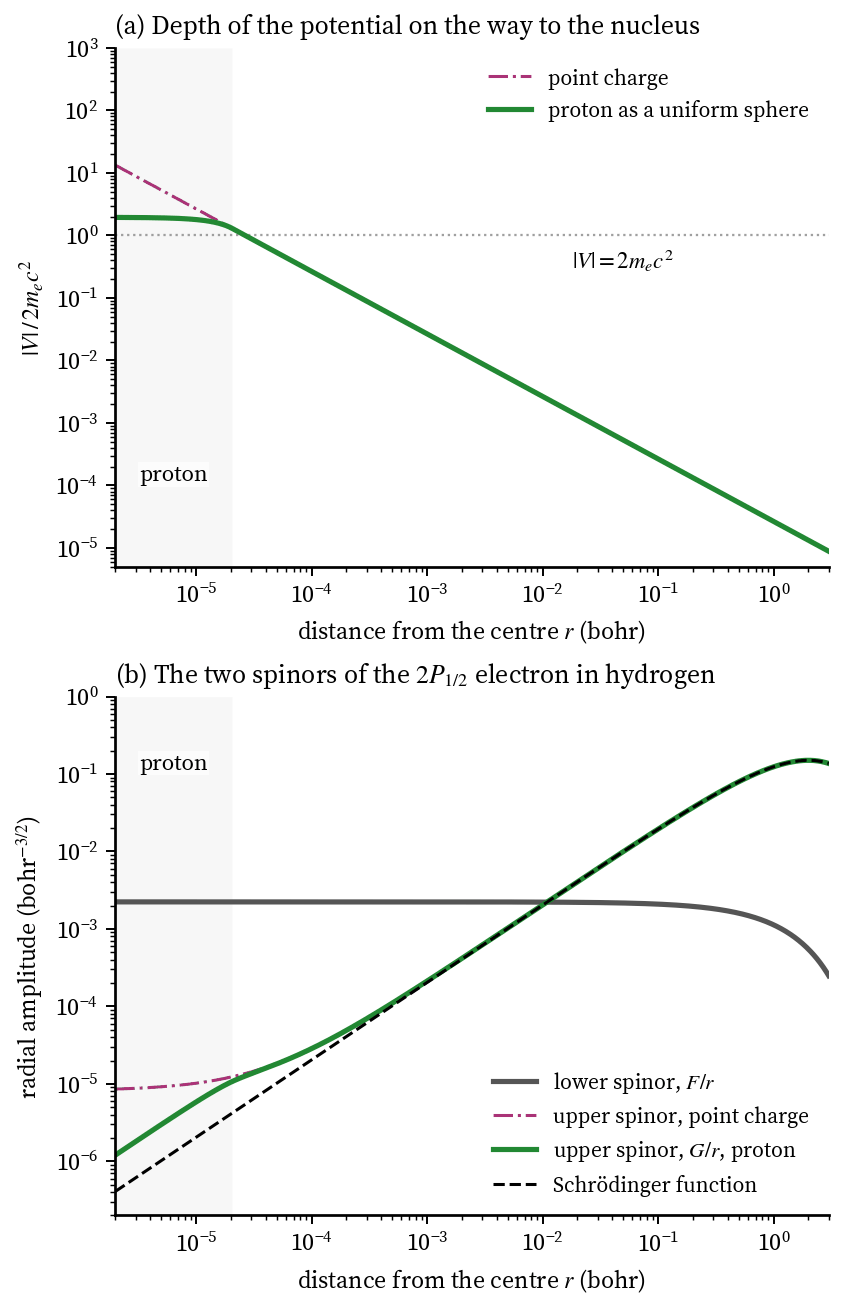

**Examiner:** A Dirac electron in the $2P_{1/2}$ state of hydrogen, with the proton held fixed as a uniformly charged sphere. Follow the electron inwards from the right edge of panel (b).

**Student:** At first the upper spinor, green, dominates. Further in it falls tenfold for every tenfold step in $r$, as a P function must. The grey lower spinor levels off, and beyond their crossing it is the larger one.

**Examiner:** Why do they change places there?

**Student:** The potential has reached $2m_ec^2$, so the electron has become strongly relativistic.

**Examiner:** Go straight up to panel (a) at that distance.

**Student:** The curve is still below a hundredth of $2m_ec^2$. So the potential isn't the cause. The upper spinor vanishes linearly, but its gradient stays finite, and the lower spinor follows the gradient.

**Examiner:** Where does the deep potential show itself, then?

**Student:** Where green leaves the dashed Schrödinger line. The lower spinor feeds the upper one with strength $2m_ec^2+|V|$, and near the proton $|V|$ is no longer negligible. Grey stays flat because its change is driven by $V$ times the upper spinor, which is tiny there.

**Examiner:** The electron reaches the proton's edge. Which spinor senses the proton's size?

**Student:** I read about $2\times10^{-3}$ for grey and $1\times10^{-5}$ for green. The amplitude ratio is 200, so the density ratio is 40 000. Almost entirely the lower one.

**Examiner:** Double the proton's radius. What happens to the level's size shift?

**Student:** Spreading the charge changes the potential by something of order $1/R$, over a volume of order $R^3$. With grey's constant density the shift grows as $R^2$, so it quadruples.

**Examiner:** And if the electron obeyed the dashed line?

**Student:** Its density grows as $r^2$, which adds two powers: $R^4$, a factor of sixteen. The flat grey line makes this P electron respond to the proton's size as an S electron does, only far more weakly.